## Diffusive clearing of dissolved novolac from a resist trench

A plating trench in novolac resist has depth $h=$ 5 μm, vertical walls and a closed bottom. At $t=0$ dissolution has ended, and the still developer in the trench holds dissolved novolac at uniform concentration $c_0$. Fresh developer keeps the mouth at zero concentration. The walls and bottom pass no solute, and the diffusion coefficient is constant, with the assumed value $D=$ 100 μm²/s. The task is to find the mean residual fraction $M=\bar c/c_0$ at $t=$ 2 ms, where $\bar c$ is the average over the depth.

### A wrong attempt

**This attempt is wrong, and so is its answer.**

Let $z$ run from the bottom ($z=0$) to the mouth ($z=h$). The concentration obeys

$$\partial_t c=D\,\partial_z^2c,\qquad \partial_zc(0,t)=0,\qquad c(h,t)=0 .$$

The separated solutions that meet both boundary conditions are $\cos(k_nz)\,e^{-Dk_n^2t}$ with $k_n=(2n+1)\pi/(2h)$ and $n=0,1,2,\dots$ The higher modes decay faster, so the mode $n=0$ is kept alone:

$$M(t)=\frac{8}{\pi^2}\,e^{-\pi^2Dt/(4h^2)} .\qquad\text{(wrong at this time)}$$

This gives $M=$ 0.795, so that a fraction 0.205 of the novolac would have left the trench.

### The symptom

At $t=0$ the formula gives $8/\pi^2=$ 0.811, whereas the uniform initial state requires $M(0)=1$. A fraction 0.189 is therefore missing before any diffusion has taken place, and the attempt counts it as cleared solute.

### The faulty line

The fault lies in "The higher modes decay faster, so the mode $n=0$ is kept alone." Faster decay makes the higher modes small compared with the first once enough time has passed. With $\tau=Dt/h^2$, the decay factor of mode $n=1$ divided by that of mode $n=0$ is

$$e^{-(9-1)\pi^2\tau/4}=e^{-2\pi^2\tau}.$$

Here $\tau=$ 0.00800, and the ratio is 0.854. The time is too short for the higher modes to be dropped.

### The mended derivation

Keep all modes. Since $\int_0^h\cos^2(k_nz)\,dz=h/2$, projecting the initial state gives the amplitudes

$$a_n=\frac{2c_0}{h}\int_0^h\cos(k_nz)\,dz=\frac{2c_0(-1)^n}{k_nh}.$$

The depth average of $\cos(k_nz)$ is $(-1)^n/(k_nh)$. Multiplying the two factors, dividing by $c_0$ and summing gives

$$M(\tau)=\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}\,e^{-(2n+1)^2\pi^2\tau/4}.$$

Because $\sum_{n\ge0}(2n+1)^{-2}=\pi^2/8$, this satisfies $M(0)=1$.

**Short times.** For $\tau>0$, differentiate term by term and apply Poisson summation to the Gaussian sum:

$$\frac{dM}{d\tau}=-2\sum_{n=0}^{\infty}e^{-(2n+1)^2\pi^2\tau/4}
=-\frac{1}{\sqrt{\pi\tau}}\left[1+2\sum_{m=1}^{\infty}(-1)^me^{-m^2/\tau}\right].$$

The terms in the last sum alternate in sign and decrease in size, so the bracket lies between $1-2e^{-1/\tau}$ and $1$. Integration from $M(0)=1$ then gives

$$0\le M(\tau)-\left(1-2\sqrt{\frac{\tau}{\pi}}\right)\le 4\sqrt{\frac{\tau}{\pi}}\,e^{-1/\tau}.$$

At the stated time the upper bound is 1.0 × 10⁻⁵⁵. To the figures printed here,

$$M=1-\frac{2}{h}\sqrt{\frac{Dt}{\pi}},$$

which gives $M=$ 0.899.

**Late times.** Let $M_0$ be the term $n=0$ of the full series. Every omitted term is positive, so $M_0<M$. For $n\ge1$, $(2n+1)^2-1\ge8$, and hence

$$\frac{M-M_0}{M}<\frac{M-M_0}{M_0}\le\left(\frac{\pi^2}{8}-1\right)e^{-2\pi^2\tau}.$$

The right-hand side tends to zero as $\tau$ grows, which establishes the late form

$$M(t)\simeq\frac{8}{\pi^2}\,e^{-\pi^2Dt/(4h^2)} .$$

Setting the bound equal to 1 % gives $t=$ 39.9 ms for this model trench. From that time onward the relative error of the one-mode formula stays below this tolerance.

The full series follows the short-time form at first and passes over to the one-mode formula later, as the residual fraction $M$ plotted against time on a logarithmic axis shows for $h=$ 5 μm and $D=$ 100 μm²/s. At the stated time of 2 ms, marked by the first vertical line, the one-mode curve still lies well below the full series. The second line marks the time at which the error bound has fallen to 1 %, and there the two curves can hardly be told apart.

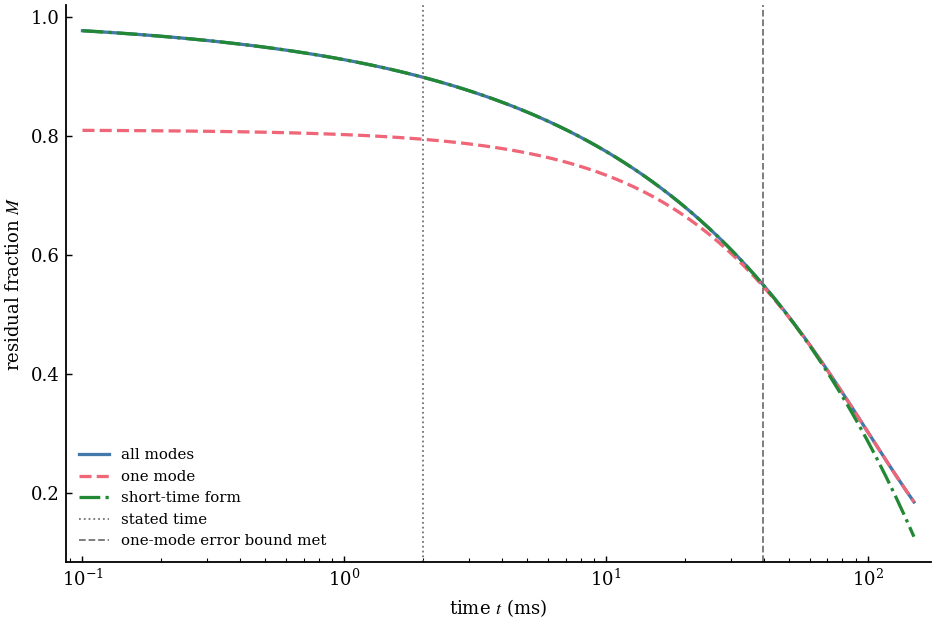

### The size of the error

At $t=$ 2 ms the two calculations give:

| Quantity | One mode (wrong) | All modes |
|---|---:|---:|
| Residual fraction | 0.795 | 0.899 |
| Cleared fraction | 0.205 | 0.101 |

The wrong attempt understates the residual fraction by 0.104, or 11.6 % of its correct value. It overstates the cleared fraction by a factor of 2.03. These values belong to the model with the assumed $D$.